# Fluorescence line narrowing: predict the response before you calculate

A laser much narrower than an inhomogeneous band selects a class of ions. What the selection does to the emission depends on which line is observed. This guide derives the two governing results for a model of Nd$^{3+}$ in phosphate glass, then changes one condition at a time. At each stop, commit to a sign and a rough size before reading on.

## The model

Two transitions share one upper level, the lower Stark level of $^4F_{3/2}$:

- Transition 1 connects it to the lowest Stark level of $^4I_{9/2}$. The laser pumps this transition, and its emission is the **resonant** line.
- Transition 2 ends on one chosen Stark level of $^4I_{11/2}$. Its emission is the **non-resonant** line.

All positions and widths are wavenumbers. An ion's site fixes its transition wavenumbers $\nu_1$ and $\nu_2$. Over the sites they follow a joint Gaussian distribution with means $m_1,m_2$, standard deviations $\sigma_1,\sigma_2$ and correlation coefficient $r$, where $|r|<1$. The laser stands at $\nu_L=m_1+\Delta$.

The premises are:

1. Each site absorbs and emits on transition 1 with the same Lorentzian of full width at half maximum (FWHM) $\Gamma$, equal for all sites.
2. For a given site, the emitted wavenumber is statistically independent of the absorbed one.
3. Excitation is weak, ions exchange no energy, and no emission is reabsorbed.
4. All sites have equal transition strengths and quantum yields, and the spectrometer adds no width.
5. The laser width and the homogeneous widths of both transitions are small compared with $\sigma_1$ and $\sigma_2\sqrt{1-r^2}$. The formulas below are the leading results in this limit, at fixed $\Delta/\sigma_1$.

## Result 1: the resonant width

Write the normalized Lorentzian as

$$\ell(x;\Gamma)=\frac{1}{\pi}\,\frac{\Gamma/2}{x^2+(\Gamma/2)^2}.$$

A monochromatic laser excites a site with weight $\ell(\nu_L-\nu_1;\Gamma)$. That site then emits with profile $\ell(\nu-\nu_1;\Gamma)$. With $g_1$ the Gaussian density of $\nu_1$,

$$I_1(\nu)\propto\int g_1(\nu_1)\,\ell(\nu_L-\nu_1;\Gamma)\,\ell(\nu-\nu_1;\Gamma)\,d\nu_1 .$$

In the broad-band limit $g_1(\nu_1)$ becomes the constant $g_1(\nu_L)$, and a convolution of two Lorentzians remains. The Fourier transform of $\ell(x;\Gamma)$ is $e^{-\Gamma|t|/2}$. Multiplying two such transforms adds the widths:

$$I_1(\nu)\propto g_1(\nu_L)\,\ell(\nu-\nu_L;2\Gamma).$$

The resonant line is centred on the laser and has FWHM $2\Gamma$. One $\Gamma$ comes from selection, the other from emission.

## Result 2: the non-resonant shift and residual width

Let $u=(\nu_1-m_1)/\sigma_1$ and $w=(\nu_2-m_2)/\sigma_2$. Completing the square in the exponent of the joint density gives

$$\frac{u^2-2ruw+w^2}{2(1-r^2)}=\frac{u^2}{2}+\frac{(w-ru)^2}{2(1-r^2)} .$$

In the limit of premise 5 the laser sets $\nu_1=\nu_L$, so $u=\Delta/\sigma_1$. The second term then describes a Gaussian in $\nu_2$ with

$$\text{centre}=m_2+s\Delta,\qquad s=r\,\frac{\sigma_2}{\sigma_1},\qquad \text{standard deviation}=\sigma_2\sqrt{1-r^2}.$$

An equivalent picture helps with the predictions:

$$\nu_2=m_2+s(\nu_1-m_1)+\xi .$$

Here $\xi$ is Gaussian, independent of $\nu_1$, and has standard deviation $\sigma_2\sqrt{1-r^2}$. The laser fixes $\nu_1$ but leaves $\xi$ free.

## The reference case

The assumed model parameters are $\Gamma=$ 0.5 cm$^{-1}$, $\sigma_1=$ 40 cm$^{-1}$, $\sigma_2=$ 50 cm$^{-1}$ and $r=$ 0.6. The laser is monochromatic and stands at $\Delta=$ 30 cm$^{-1}$, on the high-wavenumber side of the band centre.

The resonant FWHM is 1 cm$^{-1}$. The slope is $s=$ 0.750, so the non-resonant line is displaced from $m_2$ by 22.5 cm$^{-1}$. Its residual standard deviation is 40 cm$^{-1}$, which corresponds to a Gaussian FWHM, $\sqrt{8\ln2}$ times larger, of 94.2 cm$^{-1}$.

Each stop below starts again from this case.

## Stop 1: the homogeneous width rises

Let $\Gamma$ rise to an assumed 0.8 cm$^{-1}$.

**Predict:** By how much does the resonant line broaden? Does the residual non-resonant width follow?

**Reasoning.** The larger $\Gamma$ acts twice on the resonant line: the laser accepts sites from a wider interval, and each accepted site emits a wider line. The FWHM therefore grows by twice the increase in $\Gamma$. The residual non-resonant width comes from $\xi$, whose distribution does not contain $\Gamma$.

**Calculation.** The resonant FWHM goes from 1 to 1.60 cm$^{-1}$, an increase of 0.600 cm$^{-1}$. The residual standard deviation stays at 40 cm$^{-1}$.

## Stop 2: the laser acquires a width

Restore $\Gamma$ and give the laser a Lorentzian spectrum of FWHM $\Gamma_L=$ 0.3 cm$^{-1}$. This equals the increase in $\Gamma$ at Stop 1.

**Predict:** Is the broadening of the resonant line the same as before, larger or smaller?

**Reasoning.** The laser spectrum enters the selection but not the emission of a selected site. It acts once, so the broadening should be half that of Stop 1.

**Calculation.** The selection profile is the convolution of the laser spectrum with the absorption line, and its FWHM is $\Gamma+\Gamma_L$. Convolution with the emission line adds another $\Gamma$:

$$\text{FWHM}=2\Gamma+\Gamma_L .$$

The result is 1.30 cm$^{-1}$, an increase of 0.300 cm$^{-1}$. In the limit of premise 5 the non-resonant centre and residual width are unchanged.

## Stop 3: the laser is retuned

Make the laser monochromatic again and move it through the band centre to $\Delta=$ −10 cm$^{-1}$.

**Predict:** Which way does each line move, and which moves farther? Do the widths change? Does the signal grow or shrink?

**Reasoning.** The resonant line stays on the laser and moves with it. The non-resonant line moves in the same direction because $r>0$, but less far because $s<1$. Neither width contains $\Delta$. The laser is now closer to the band centre, where $g_1$ is larger, so both signals grow.

**Calculation.** The resonant line moves by −40 cm$^{-1}$ and the non-resonant line by −30 cm$^{-1}$. Both integrated signals are proportional to $g_1(\nu_L)$, so they change by the factor

$$\exp\!\left(\frac{\Delta_{\text{old}}^2-\Delta_{\text{new}}^2}{2\sigma_1^2}\right),$$

which is 1.28.

## Stop 4: the correlation strengthens

Return the laser to its reference position and raise $r$ to an assumed 0.9.

**Predict:** What happens to the displacement and to the residual width? Can the non-resonant line be displaced farther than the laser itself?

**Reasoning.** A stronger correlation lets $\nu_1$ determine more of $\nu_2$. The displacement grows in proportion to $r$, while the free part $\xi$ shrinks. The displacement exceeds $\Delta$ when $r\sigma_2>\sigma_1$. Since $r<1$, this requires $\sigma_2>\sigma_1$, which the model satisfies.

**Calculation.** The slope becomes 1.12, and the displacement rises from 22.5 to 33.8 cm$^{-1}$. This is more than the laser offset of 30 cm$^{-1}$. The residual standard deviation falls from 40 to 21.8 cm$^{-1}$. The resonant FWHM does not contain $r$ and stays the same.

Reversing the sign of $r$ would reverse the displacement and leave the residual width alone, because the width contains $r^2$.

The displacement of the non-resonant line changes sign with $r$, whereas its residual standard deviation is the same for $r$ and $-r$; both are plotted against $r$ for $\Delta=$ 30 cm$^{-1}$, $\sigma_1=$ 40 cm$^{-1}$ and $\sigma_2=$ 50 cm$^{-1}$. The displacement follows a straight line and exceeds the laser offset once $r$ passes $\sigma_1/\sigma_2=$ 0.80. The residual width is largest at $r=0$ and falls ever more steeply as the correlation strengthens in either sense.

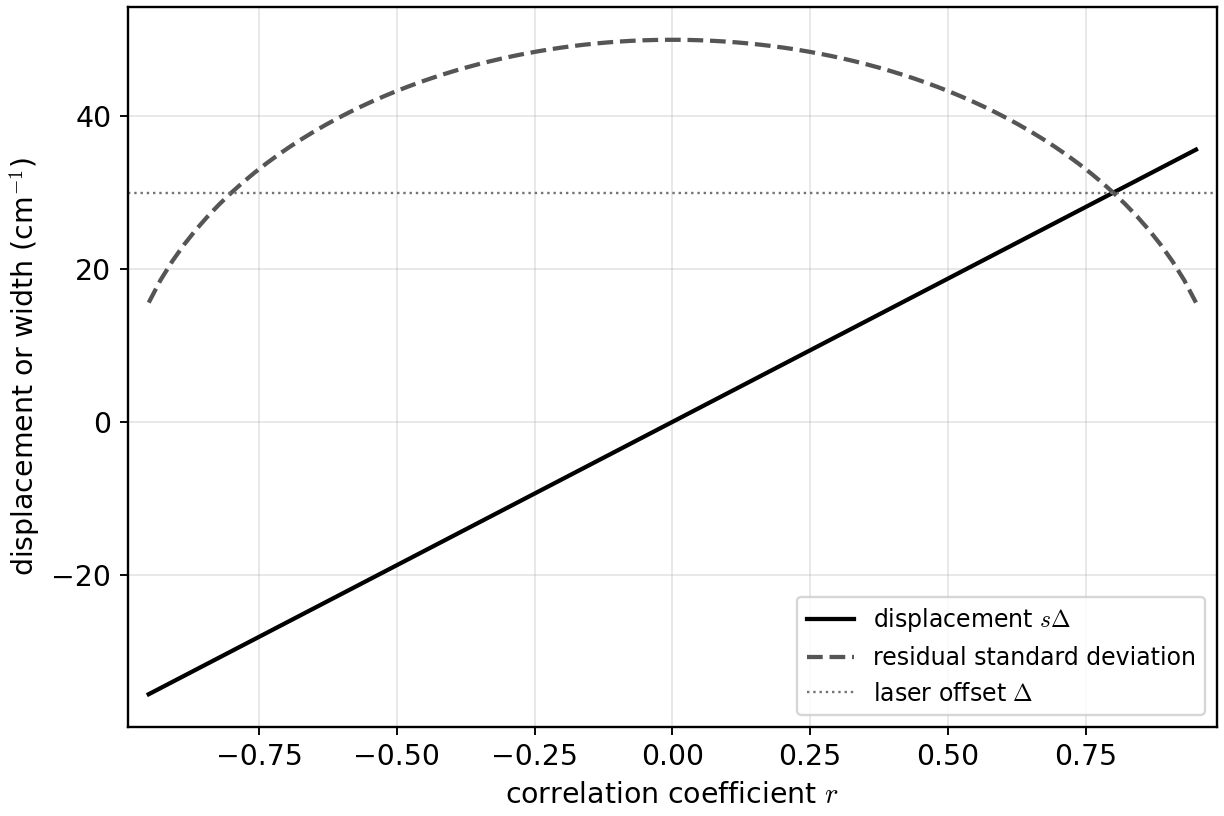

## Stop 5: the pumped band broadens

Restore $r$ and multiply $\sigma_1$ alone by 1.5.

**Predict:** Does a broader pumped band make the non-resonant line broader?

**Reasoning.** No. The residual width depends on $\sigma_2$ and $r$, which are fixed. The displacement does change: the same $\Delta$ is now a smaller fraction of $\sigma_1$, so it selects less unusual sites. The non-resonant line moves back towards $m_2$.

**Calculation.** The displacement is divided by 1.5 and falls from 22.5 to 15 cm$^{-1}$. The residual standard deviation remains 40 cm$^{-1}$.

## Stop 6: both bands broaden together

Now multiply both $\sigma_1$ and $\sigma_2$ by 1.5, with $r$ fixed.

**Predict:** Which of the three observables responds?

**Reasoning.** The common factor cancels in $\sigma_2/\sigma_1$, so the displacement is unchanged. It does not cancel in $\sigma_2\sqrt{1-r^2}$, so the residual width grows in proportion. The resonant width is still $2\Gamma$.

**Calculation.** The displacement remains 22.5 cm$^{-1}$, and the residual standard deviation rises from 40 to 60 cm$^{-1}$.

## Check your predictions

All entries are in cm$^{-1}$. The displacement is measured from $m_2$.

| Condition | Resonant FWHM | Non-resonant displacement | Residual standard deviation |
|---|---:|---:|---:|
| Reference | 1 | 22.5 | 40 |
| Larger $\Gamma$ | 1.60 | 22.5 | 40 |
| Laser width $\Gamma_L$ | 1.30 | 22.5 | 40 |
| Laser retuned | 1 | −7.50 | 40 |
| Larger $r$ | 1 | 33.8 | 21.8 |
| Larger $\sigma_1$ | 1 | 15 | 40 |
| Larger $\sigma_1$ and $\sigma_2$ | 1 | 22.5 | 60 |

Three questions reproduce every row. By how much does the change widen the selection profile and the emission line of each site? The sum gives the change in the resonant width. How far does the selected $\nu_1$ carry the mean of $\nu_2$? That gives the displacement. How much of $\nu_2$ remains free once $\nu_1$ is fixed? That gives the residual width.